\section*{Calorimetric flow sensor at fixed heater power: problem and solution key}

\subsection*{Problem}

Hydrogen carrier gas from an epitaxy feed line passes through a straight measuring channel on a chip. A thin heater at $x=0$ delivers the fixed power $P$ to the gas. Two thermometers stand at $x=+s$ (downstream for $U>0$) and $x=-s$. The output is the temperature difference $\Delta T=T(+s)-T(-s)$.

\begin{enumerate}
\item[(a)] Derive the steady heat equation of the gas. [5]
\item[(b)] Solve it and find $\Delta T(U)$. [6]
\item[(c)] Find the response at small flow, including its first correction, and the sensor distance of greatest slope. [5]
\item[(d)] Find the response at large flow. [4]
\item[(e)] Prove that $\Delta T$ has one maximum for $U>0$, and give the equation for its position. Show what happens without wall loss. [8]
\item[(f)] Evaluate the turnover for a model hydrogen channel, and find the two flows that share one reading. [6]
\end{enumerate}

\textbf{Premises and conventions.}
\begin{itemize}
\item The state is steady, and the velocity $U$ is uniform over the cross-section $A$. The heater releases its power with a transverse profile that the temperature rise keeps at every $x$. $T$ denotes the mean over the cross-section, so the problem is one-dimensional.
\item The thermal conductivity $k$ and the heat capacity per volume at constant pressure $C$ are constants. The diffusivity is $D=k/C$.
\item The walls are held at the inlet temperature $T_{\mathrm{in}}$. They take up the heat $g\,\theta$ per unit length and time, where $\theta=T-T_{\mathrm{in}}$ and $g>0$ is constant.
\item The channel extends far beyond the sensors on both sides, and $\theta\to0$ for $x\to\pm\infty$.
\item The thermometers read $T$ and draw no heat. Viscous heating and heat flow along the walls are left out of the model.
\end{itemize}

\subsection*{Solution (a): heat equation}

The heat carried through a cross-section in the $+x$ direction is the sum of convection and conduction,
\begin{equation}
J(x)=CAU\,\theta-kA\,\frac{d\theta}{dx}.
\end{equation}
In the steady state, the net outflow from a slice of length $dx$ equals the heater power released in it minus the loss to the walls:
\begin{equation}
\frac{dJ}{dx}=P\,\delta(x)-g\,\theta .
\end{equation}
Insert $J$, divide by $-kA$, and define
\begin{equation}
u=\frac{U}{2D},\qquad l=\sqrt{\frac{kA}{g}} .
\end{equation}
Since $C/k=1/D$, the convection coefficient is $CU/k=2u$. The heat equation is therefore
\begin{equation}
\frac{d^2\theta}{dx^2}-2u\,\frac{d\theta}{dx}-\frac{\theta}{l^2}=-\frac{P}{kA}\,\delta(x).
\end{equation}
The length $l$ is the wall-loss length: at $U=0$ the solutions away from the heater are $e^{\pm x/l}$.

\subsection*{Solution (b): temperature profile and output}

For $x\neq0$ the right-hand side vanishes. The trial function $e^{\lambda x}$ gives $\lambda^2-2u\lambda-1/l^2=0$, hence
\begin{equation}
\lambda_\pm=u\pm q,\qquad q=\sqrt{u^2+\frac1{l^2}} .
\end{equation}
Because $q>|u|$, $\lambda_+$ is positive and $\lambda_-$ is negative. Decay at both ends selects $\lambda_+$ for $x<0$ and $\lambda_-$ for $x>0$. The temperature is continuous at $x=0$, since a jump in $\theta$ would put a derivative of $\delta(x)$ into the equation, with nothing to balance it. Both branches thus share one amplitude $\theta_0$:
\begin{equation}
\theta(x)=\theta_0\,e^{ux-q|x|}.
\end{equation}

Integrate the heat equation from $-\varepsilon$ to $+\varepsilon$ and let $\varepsilon\to0$. The terms in $\theta$ and $d\theta/dx$ contribute nothing, because $\theta$ is bounded and continuous. What remains is the jump of the slope,
\begin{equation}
\theta'(0^+)-\theta'(0^-)=\theta_0\left[(u-q)-(u+q)\right]=-2q\,\theta_0=-\frac{P}{kA},
\end{equation}
so that
\begin{equation}
\theta_0=\frac{P}{2kAq}.
\end{equation}

\textbf{Check by total energy.} All the heater power must reach the walls. With $g=kA/l^2$ and $q^2-u^2=1/l^2$,
\begin{equation}
g\int_{-\infty}^{\infty}\theta\,dx
=\frac{kA\,\theta_0}{l^2}\left(\frac1{q-u}+\frac1{q+u}\right)
=\frac{kA\,\theta_0}{l^2}\,2q\,l^2=P .
\end{equation}

The output is the difference of the profile at the two thermometers:
\begin{equation}
\Delta T=\theta_0\,e^{-qs}\left(e^{us}-e^{-us}\right)
=\frac{P\,e^{-qs}\sinh(us)}{kA\,q}.
\end{equation}
Since $q$ depends on $u^2$, $\Delta T$ is odd in $U$, and its sign gives the flow direction. From here on $U>0$.

For the remaining parts, use the dimensionless quantities
\begin{equation}
y=us=\frac{Us}{2D},\qquad a=\frac sl,\qquad Q=qs=\sqrt{y^2+a^2}.
\end{equation}
The output then reads
\begin{equation}
\Delta T=\frac{Ps}{kA}\,f(y),\qquad f(y)=\frac{e^{-Q}\sinh y}{Q}.
\end{equation}

\subsection*{Solution (c): small flow}

For $y\to0$ at fixed $a>0$, $Q=a+y^2/(2a)+O(y^4)$. The two factors of $f$ expand as
\begin{equation}
\frac{e^{-Q}}{Q}=\frac{e^{-a}}{a}\left[1-\frac{y^2}{2a}-\frac{y^2}{2a^2}+O(y^4)\right],
\qquad
\sinh y=y\left[1+\frac{y^2}{6}+O(y^4)\right].
\end{equation}
Their product is
\begin{equation}
f(y)=\frac{e^{-a}}{a}\,y\left[1+\beta y^2+O(y^4)\right],\qquad
\beta=\frac16-\frac{1+a}{2a^2}.
\end{equation}
The leading term, written with the original quantities, is the linear response
\begin{equation}
\Delta T\simeq\frac{P\,l\,s\,e^{-s/l}}{2kAD}\,U .
\end{equation}
The slope depends on the sensor distance through $s\,e^{-s/l}$. Its derivative $(1-s/l)\,e^{-s/l}$ is positive for $s<l$ and negative for $s>l$, so the slope at zero flow is greatest for $s=l$.

\subsection*{Solution (d): large flow}

Write $\sinh y=\tfrac12e^{y}(1-e^{-2y})$ and use $Q-y=a^2/(Q+y)$, which follows from $Q^2-y^2=a^2$:
\begin{equation}
f(y)=\frac{1}{2Q}\,\exp\!\left(-\frac{a^2}{Q+y}\right)\left(1-e^{-2y}\right).
\end{equation}
For $y\to\infty$ the exponential and the bracket tend to 1, and $Q/y\to1$. Hence $y f(y)\to\tfrac12$, and
\begin{equation}
\Delta T\simeq\frac{Ps}{kA}\,\frac{1}{2y}=\frac{PD}{kAU}=\frac{P}{CAU}.
\end{equation}
This is the temperature rise of a stream with heat capacity flow $CAU$ that takes up the power $P$. The same form of $f$ gives a bound. For $y>0$ the exponential and the bracket are below 1 and $Q>y$, so
\begin{equation}
\Delta T<\frac{P}{CAU}\qquad\text{for every }U>0 .
\end{equation}

\subsection*{Solution (e): turnover}

The logarithmic derivative of $f$, with $dQ/dy=y/Q$, is
\begin{equation}
\frac{f'}{f}=\coth y-\frac yQ-\frac{y}{Q^2}=\frac{y}{Q^2}\,G(y),
\qquad
G(y)=\frac{Q^2\coth y}{y}-Q-1 .
\end{equation}
Since $f>0$ and $y/Q^2>0$, the sign of $f'$ is the sign of $G$.

\textbf{End values.} Insert $Q^2=y^2+a^2$:
\begin{equation}
G(y)=y\coth y-Q+\frac{a^2\coth y}{y}-1 .
\end{equation}
For $y\to0^+$ the third term grows without bound and the others stay finite, so $G\to+\infty$. For $y\to\infty$, $y(\coth y-1)\to0$, $Q-y\to0$ and the third term vanishes, so $G\to-1$.

\textbf{Monotonic decrease.} Differentiation gives
\begin{equation}
G'(y)=\left(\coth y-\frac{y}{\sinh^2y}\right)-\frac yQ
-a^2\left(\frac{\coth y}{y^2}+\frac{1}{y\sinh^2y}\right).
\end{equation}
The first bracket is less than 1, because
\begin{equation}
1-\left(\coth y-\frac{y}{\sinh^2y}\right)=\frac{e^{-2y}-1+2y}{2\sinh^2y}>0 ,
\end{equation}
where $e^{-2y}>1-2y$ holds for $y>0$ by the convexity of the exponential. Next,
\begin{equation}
1-\frac yQ=\frac{a^2}{Q(Q+y)}<\frac{a^2}{2y^2}.
\end{equation}
In the last bracket of $G'$, $\coth y>1$ and the second term is positive. Together,
\begin{equation}
G'(y)<\frac{a^2}{2y^2}-\frac{a^2}{y^2}=-\frac{a^2}{2y^2}<0 .
\end{equation}
So $G$ falls strictly from $+\infty$ to $-1$ and has exactly one zero $y_*$. The output rises for $y<y_*$ and falls for $y>y_*$. The turnover satisfies
\begin{equation}
Q_*^2\coth y_*=y_*\,(Q_*+1),\qquad Q_*=\sqrt{y_*^2+a^2},\qquad
U_*=\frac{2D\,y_*}{s}.
\end{equation}
The number $y_*$ depends on $a=s/l$ alone. The heater power scales the height of the maximum and leaves its position unchanged.

\textbf{Without wall loss.} Let $a\to0$ at fixed $y>0$. Then $Q\to y$ and
\begin{equation}
f(y)\to\frac{1-e^{-2y}}{2y}=\int_0^1e^{-2yt}\,dt .
\end{equation}
The integrand falls with $y$ for every $t>0$, so this limit decreases strictly for all $y>0$. In this model the rising branch at positive flow requires wall loss.

\subsection*{Solution (f): numerical illustration}

The hydrogen is modelled as an ideal gas at $300\ \mathrm{K}$ and $100\ \mathrm{kPa}$ with an assumed molar heat capacity $3.5\,R$ at constant pressure and an assumed conductivity $k=0.2\ \mathrm{W/(m\,K)}$. The channel has a square cross-section $0<\eta<b$, $0<\zeta<b$ of side $b=1\ \mathrm{mm}$. The transverse profile is assumed to be $\sin(\pi\eta/b)\sin(\pi\zeta/b)$, which vanishes at the walls as their fixed temperature demands. The transverse Laplacian multiplies this profile by $-2\pi^2/b^2$, so conduction to the walls gives
\begin{equation}
g=kA\,\frac{2\pi^2}{b^2},\qquad l=\sqrt{\frac{kA}{g}}=\frac{b}{\pi\sqrt2}=0.225\ \mathrm{mm}.
\end{equation}
The sensors stand at $s=0.18\ \mathrm{mm}$, and the heater power is $P=10\ \mathrm{mW}$. The results are those of this model.

\textbf{Gas data.} An ideal gas contains $p/(RT)$ moles per volume, so the factor $R$ cancels in the heat capacity per volume:
\begin{equation}
C=3.5\,\frac pT=1.17\ \mathrm{kJ/(m^3\,K)},\qquad
D=\frac kC=171\ \mathrm{mm^2/s}.
\end{equation}

\textbf{Scales.} The distance ratio is $a=0.80$, and the temperature scale is $Ps/(kA)=9\ \mathrm{K}$. At zero flow the mean gas temperature at the heater is $Pl/(2kA)=5.63\ \mathrm{K}$ above the inlet temperature.

\textbf{Turnover.} The numerical root of the turnover equation is $y_*=0.923$, which gives
\begin{equation}
U_*=\frac{2Dy_*}{s}=1.76\ \mathrm{m/s},\qquad
\Delta T_{\max}=\frac{Ps}{kA}f(y_*)=2.30\ \mathrm{K}.
\end{equation}

\textbf{Two flows with one reading.} At $U_1=0.4\ \mathrm{m/s}$, $y_1=0.210$ and $\Delta T=1.01\ \mathrm{K}$. This lies $5.2\,\%$ below the linear law; the cubic term of part (c) predicts $5.5\,\%$. Solving $f(y_2)=f(y_1)$ on the falling branch gives $y_2=4.05$, hence $U_2=7.72\ \mathrm{m/s}$.

The table compares the full result with the two limiting laws.

\begin{center}
\begin{tabular}{lcccc}
Flow & $U$ (m/s) & Linear law (K) & Full result (K) & $P/(CAU)$ (K)\\
\hline
$U_1$ & 0.4 & 1.06 & 1.01 & 21.4\\
$U_*$ & 1.76 & 4.67 & 2.30 & 4.87\\
$U_2$ & 7.72 & 20.5 & 1.01 & 1.11
\end{tabular}
\end{center}

The reading $1.01\ \mathrm{K}$ belongs to both $U_1$ and $U_2$. If the flow is known to lie between 0 and $U_*=1.76\ \mathrm{m/s}$, the reading determines it uniquely, because $\Delta T$ increases strictly on that interval.

The full result is compared with the linear law and with $P/(CAU)$ on logarithmic axes, for the model gas at fixed $P=10\ \mathrm{mW}$, $s=0.18\ \mathrm{mm}$ and $b=1\ \mathrm{mm}$. It follows the linear law at small flow, turns over at $U_*$ well below both limiting laws, and approaches $P/(CAU)$ at large flow. The horizontal line at $1.01\ \mathrm{K}$ cuts the full curve twice, at $U_1$ on the rising branch and at $U_2$ on the falling one.

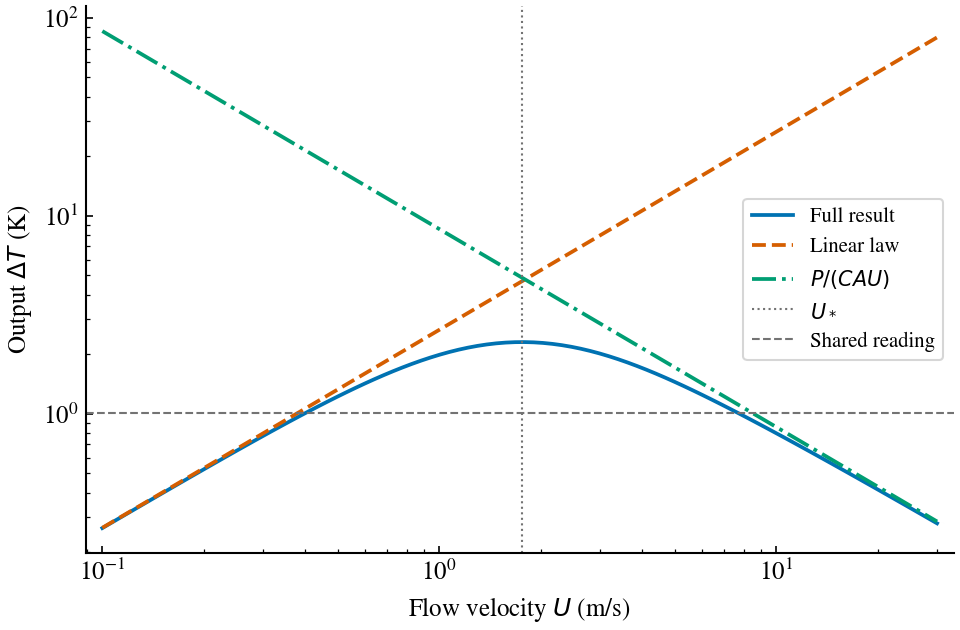

